# Appendix: Coagulation kernel, inlet population and limiting width from duct readings

## 1. Premises and readings

Titanium dioxide aerosol flows through a long exhaust duct. The model rests on these premises:

- The flow is steady plug flow at constant gas density, so each cross-section has one residence time $t$, counted from the inlet.
- Particles are neither created, deposited, diluted, grown from vapour nor broken up.
- Two particles that coagulate form one particle, and their solid volumes add.
- The coagulation kernel $K$ has the same value for every pair of volumes.

Let $n(v,t)\,dv$ be the number of particles per gas volume with solid volume between $v$ and $v+dv$. Its volume moments are

$$M_k(t)=\int_0^\infty v^k\,n(v,t)\,dv ,\qquad N\equiv M_0 ,$$

and $M_0$, $M_1$ and $M_2$ are taken to be finite. The convention for $K$ is that coagulation events occur at the rate $KN^2/2$ per gas volume.

The width is reported through the moment ratio

$$H=\frac{M_0M_2}{M_1^2}.$$

The Cauchy–Schwarz inequality gives $H\ge 1$. For a log-normal population whose volume-equivalent diameter $d$ has the geometric standard deviation $s$, the relation $v=\pi d^3/6$ makes $\ln v$ normal with standard deviation $3\ln s$. If $v_g$ is the median volume, the moments are $M_k=N v_g^k\exp(9k^2\ln^2 s/2)$, and therefore

$$H=\exp(9\ln^2 s),\qquad s=\exp\!\left(\frac{\sqrt{\ln H}}{3}\right).\tag{1}$$

For a population of any other shape, equation (1) defines $s$ as the width of the log-normal that has the same $M_0$, $M_1$ and $M_2$. The population itself need not be log-normal in what follows.

The readings below were made up for this exercise and rounded as data are. Ports 1 and 3 carry a counter and a sizing instrument, and port 2 carries a counter alone.

| Port | Residence time $t_i$ (s) | Number concentration $N_i$ (cm$^{-3}$) | Matched width $s_i$ |
|---|---|---|---|
| 1 | 10 | 3.25 × 10⁷ | 1.57 |
| 2 | 40 | 2.02 × 10⁷ | not measured |
| 3 | 100 | 1.17 × 10⁷ | 1.46 |

Each concentration has a relative standard uncertainty $r$ of 2 %, and each width has a standard uncertainty $u_s$ of 0.01. Both include rounding. The errors of all readings are independent, and the residence times are taken as known.

The unknowns are the kernel $K$, the inlet concentration $N_0$ and the inlet moment ratio $h_0=H(0)$.

## 2. The forward model

When volumes $v$ and $w$ merge, a quantity $\phi$ summed over the particles changes by $\phi(v+w)-\phi(v)-\phi(w)$. Summing over all pairs gives

$$\frac{d}{dt}\int_0^\infty\phi\,n\,dv=\frac K2\int_0^\infty\!\!\int_0^\infty\left[\phi(v+w)-\phi(v)-\phi(w)\right]n(v,t)\,n(w,t)\,dv\,dw .$$

The factor $1/2$ prevents each pair from being counted twice. The choices $\phi=1$, $v$ and $v^2$ make the bracket equal to $-1$, $0$ and $2vw$, so that

$$\frac{dM_0}{dt}=-\frac K2M_0^2,\qquad \frac{dM_1}{dt}=0,\qquad \frac{dM_2}{dt}=KM_1^2 .$$

These equations close without any assumption about the shape of the population. With $x=KN_0t/2$ their solutions are

$$N=\frac{N_0}{1+x},\qquad M_1=\text{constant},\qquad M_2=M_2(0)+KM_1^2t .$$

Inserting them into the definition of $H$ gives

$$H=\frac{h_0+2x}{1+x},\qquad H-2=\frac{h_0-2}{1+x}=(h_0-2)\frac{N}{N_0}.\tag{2}$$

Hence $H$ tends to 2 as $x\to\infty$, from above if $h_0>2$ and from below if $h_0<2$. By equation (1), the matched width tends to

$$s_\infty=\exp\!\left(\frac{\sqrt{\ln 2}}{3}\right),\tag{3}$$

which is 1.320. This limit contains none of the three unknowns.

Two straight lines follow from the solution. The reciprocal concentration is linear in time,

$$\frac1N=\frac1{N_0}+\frac{Kt}{2},\tag{4}$$

and by equation (2) the moment ratio is linear in $N$, with intercept 2 at $N=0$. The first line yields $K$ and $N_0$. The second yields $h_0$, and its intercept provides a test of the limit.

## 3. Inversion

Write $\Delta=t_3-t_1$ and $\rho=N_1/N_3$. Equation (4) at ports 1 and 3 gives two linear equations, whose solution is

$$K=\frac2\Delta\left(\frac1{N_3}-\frac1{N_1}\right),\qquad N_0=\frac{\Delta}{t_3/N_1-t_1/N_3}.\tag{5}$$

The readings yield $K=$ 1.22 × 10⁻⁹ cm$^3$ s$^{-1}$ and $N_0=$ 4.05 × 10⁷ cm$^{-3}$.

The factors by which the concentration has fallen between the inlet and the two ports are

$$g_1=\frac{N_0}{N_1}=\frac{\Delta}{t_3-t_1\rho},\qquad g_3=\frac{N_0}{N_3}=\rho\,g_1 .\tag{6}$$

They equal 1.25 and 3.46. Equation (1) converts the measured widths into $H_1=$ 6.24 and $H_3=$ 3.63. Solving equation (2) for the inlet ratio at port 1 gives

$$h_0=2+(H_1-2)\,g_1 ,\tag{7}$$

with the value 7.29. The corresponding inlet width, $s_0=\exp(\sqrt{\ln h_0}/3)$, is 1.600.

Port 3 offers a second estimate, $h_0^{(3)}=2+(H_3-2)g_3$, with the value 7.64. The error analysis decides which estimate to report.

## 4. How errors carry through

The propagation is to first order in the errors. The symbol $u(\cdot)$ denotes a standard uncertainty.

**Kernel and inlet concentration.** A relative error $r$ in $N_i$ produces an error of magnitude $r/N_i$ in $1/N_i$. Since $K$ and $1/N_0$ are linear in the reciprocal concentrations,

$$u(K)=\frac{2r}{\Delta}\sqrt{\frac1{N_1^2}+\frac1{N_3^2}},\qquad
u(N_0)=\frac{rN_0^2}{\Delta}\sqrt{\frac{t_3^2}{N_1^2}+\frac{t_1^2}{N_3^2}} .$$

The results are $u(K)=$ 4.0 × 10⁻¹¹ cm$^3$ s$^{-1}$ and $u(N_0)=$ 1.2 × 10⁶ cm$^{-3}$.

The two estimates share their data, so their errors are correlated. Differentiating equation (5) with respect to $1/N_1$ and $1/N_3$ and adding the products of the derivatives, each weighted by the variance of its reciprocal concentration, gives

$$\operatorname{cov}(K,N_0)=\frac{2r^2N_0^2}{\Delta^2}\left(\frac{t_3}{N_1^2}+\frac{t_1}{N_3^2}\right).$$

The covariance is positive, and the correlation coefficient is 0.58. A calculation that uses both $K$ and $N_0$ has to include this term.

**Moment ratio.** Differentiating equation (1) gives

$$u(H_i)=\frac{18H_i\ln s_i}{s_i}\,u_s ,\tag{8}$$

hence $u(H_1)=$ 0.32 and $u(H_3)=$ 0.17.

**Inlet ratio.** The factors in equation (6) depend on the concentrations through $\rho$ alone, and $u(\rho)=\sqrt2\,r\rho$ because the two relative errors are independent. Their derivatives are

$$\frac{dg_1}{d\rho}=\frac{g_1^2t_1}{\Delta},\qquad \frac{dg_3}{d\rho}=\frac{g_1^2t_3}{\Delta}.$$

The two estimates therefore have the variances

$$u^2(h_0)=g_1^2u^2(H_1)+2\left[\frac{(H_1-2)g_1^2t_1\rho r}{\Delta}\right]^2,$$

$$u^2(h_0^{(3)})=g_3^2u^2(H_3)+2\left[\frac{(H_3-2)g_1^2t_3\rho r}{\Delta}\right]^2 .$$

The standard uncertainties are 0.41 for port 1 and 0.63 for port 3. The upstream estimate has the smaller uncertainty and is the one reported. Inverting equation (8) at the inlet gives

$$u(s_0)=\frac{s_0\,u(h_0)}{18h_0\ln s_0},$$

which is 0.011.

The first term of each variance shows how the population loses the memory of its inlet width. At a given $x$, an error $u_s$ in the measured width contributes

$$(1+x)\,\frac{18H\ln s}{s}\,u_s$$

to the error of $h_0$. As $x$ grows, the factor after $(1+x)$ tends to a finite, non-zero value, because $H\to2$ and $s\to s_\infty$. The contribution therefore grows in proportion to $x$ at late times, while the width itself approaches a constant.

## 5. Two tests of the model

**Linearity of the reciprocal concentration.** Port 2 has not been used so far. Equation (4) predicts its reciprocal concentration by interpolation between the other ports. The residual is

$$\delta=\frac1{N_2}-\frac{t_3-t_2}{\Delta N_1}-\frac{t_2-t_1}{\Delta N_3},$$

with

$$u(\delta)=r\sqrt{\frac1{N_2^2}+\left(\frac{t_3-t_2}{\Delta N_1}\right)^2+\left(\frac{t_2-t_1}{\Delta N_3}\right)^2} .$$

The readings give $\delta=$ 5.0 × 10⁻¹⁰ cm$^3$ and $u(\delta)=$ 1.2 × 10⁻⁹ cm$^3$. The residual is smaller than its standard uncertainty, so port 2 is consistent with equation (4).

**The limit read from the data.** Now leave the intercept of the line $H(N)$ free and call it $H_\infty$. The line through $(N_1,H_1)$ and $(N_3,H_3)$ meets $N=0$ at

$$H_\infty=\frac{\rho H_3-H_1}{\rho-1}.\tag{9}$$

Its derivatives with respect to $H_1$, $H_3$ and $\rho$ are $-1/(\rho-1)$, $\rho/(\rho-1)$ and $(H_1-H_3)/(\rho-1)^2$. Hence

$$u^2(H_\infty)=\frac{u^2(H_1)+\rho^2u^2(H_3)}{(\rho-1)^2}+\frac{2\rho^2r^2(H_1-H_3)^2}{(\rho-1)^4}.$$

The result is $H_\infty=$ 2.16 with a standard uncertainty of 0.33. It agrees with the theoretical value 2 within one standard uncertainty. Converted by equations (1) and (8), the limiting width inferred from the readings is 1.34 with a standard uncertainty of 0.04, against 1.32 from equation (3).

This is also the test of whether the two estimates of $h_0$ agree, because equations (6) and (9) give

$$h_0^{(3)}-h_0=g_1(\rho-1)(H_\infty-2).$$

## 6. Which width tends to the limit

The width $s$ is defined by moments. It equals the exponential of the standard deviation of $\ln d$ when the population is log-normal, but not for every shape. An exponential population shows the difference. Substitution into the coagulation equation confirms that

$$n(v,t)=\frac{N^2}{M_1}\exp\!\left(-\frac{Nv}{M_1}\right),\qquad N=\frac{N_0}{1+x},$$

is a solution for the constant kernel. Its second moment is $2M_1^2/N$, so $H=2$ at every time and the matched width equals $s_\infty$ throughout.

For this population the variance of $\ln v$ is $\pi^2/6$. Since $\ln d$ is $\frac13\ln v$ plus a constant, the geometric standard deviation computed directly from the logarithms of the diameters is

$$\sigma_{\ln}=\exp\!\left(\frac{\pi}{3\sqrt6}\right),$$

which is 1.53. Inserting this value into equation (1) in place of $s$ would give $H=\exp(\pi^2/6)$, or 5.18, instead of 2. The inversion therefore requires widths computed from $M_0$, $M_1$ and $M_2$.

## 7. Residence time for a chosen width

Suppose that the duct is extended under the same premises until the matched width has fallen to $s_*=$ 1.35. Equation (1) gives the corresponding ratio $H_*=$ 2.25. Because $H-2$ is proportional to $N$, the concentration there satisfies

$$\frac1{N_*}=\frac{H_1-2}{(H_*-2)N_1}.$$

The linear law (4) converts this into a time,

$$t_*=t_1+\Delta\,\frac{H_1-H_*}{(H_*-2)(\rho-1)} .\tag{10}$$

The result is 821 s. Logarithmic differentiation of $t_*-t_1$ with respect to $H_1$ and $\rho$ gives

$$u(t_*)=(t_*-t_1)\sqrt{\left[\frac{u(H_1)}{H_1-H_*}\right]^2+2\left[\frac{\rho r}{\rho-1}\right]^2},$$

or 75 s. Equation (10) uses $\rho$ and $H_1$ directly, so the correlation between $K$ and $N_0$ is already included. As $H_*$ approaches 2 from above, $t_*$ increases without bound: for $h_0>2$, the limiting width is approached but not reached in a finite time.

Equation (10) finds the time at which the falling matched width reaches $s_*$; the figure shows this width against residence time, with $K=$ 1.22 × 10⁻⁹ cm$^3$ s$^{-1}$, $N_0=$ 4.05 × 10⁷ cm$^{-3}$ and $h_0=$ 7.29 held fixed. The curve passes through the reading at port 1, from which $h_0$ was inferred, and close to the one at port 3. It crosses the line at $t_*$ with the width 1.35 and then flattens towards $s_\infty$ from above.

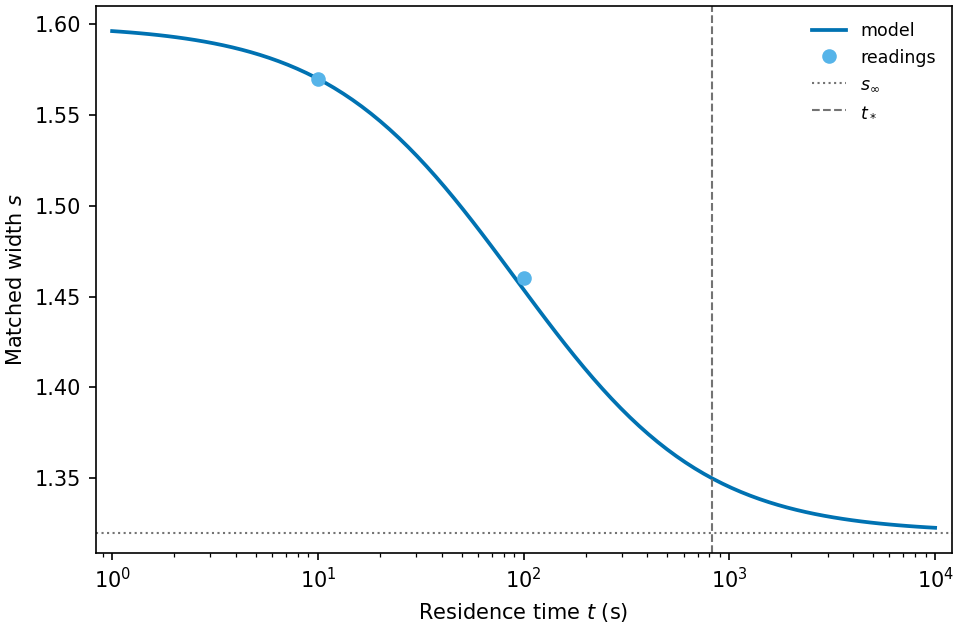

## 8. Errors common to all ports

A common calibration error acts differently from the independent errors of Section 4. Multiplying all concentrations by a factor $\eta$ leaves $\rho$ unchanged. Equations (5) to (7) then give

$$K\to K/\eta,\qquad N_0\to\eta N_0,\qquad h_0\to h_0 .$$

Multiplying all residence times by a factor $\theta$ leaves $g_1$ unchanged and gives

$$K\to K/\theta,\qquad N_0\to N_0,\qquad h_0\to h_0,\qquad t_*\to\theta t_* .$$

The inlet width is thus unaffected by either scale error, whereas $K$ carries both. The tests of Section 5 cannot reveal these errors: $\delta/u(\delta)$ and $H_\infty$ are unchanged by both factors.

## 9. Inferred parameters

| Quantity | Estimate | Standard uncertainty |
|---|---|---|
| $K$ (cm$^3$ s$^{-1}$) | 1.22 × 10⁻⁹ | 4.0 × 10⁻¹¹ |
| $N_0$ (cm$^{-3}$) | 4.05 × 10⁷ | 1.2 × 10⁶ |
| $h_0$ | 7.29 | 0.41 |
| $s_0$ | 1.600 | 0.011 |
| Limiting width from the readings | 1.34 | 0.04 |

The uncertainties cover the independent reading errors. The estimates are parameters of the constant-kernel model applied to the made-up readings.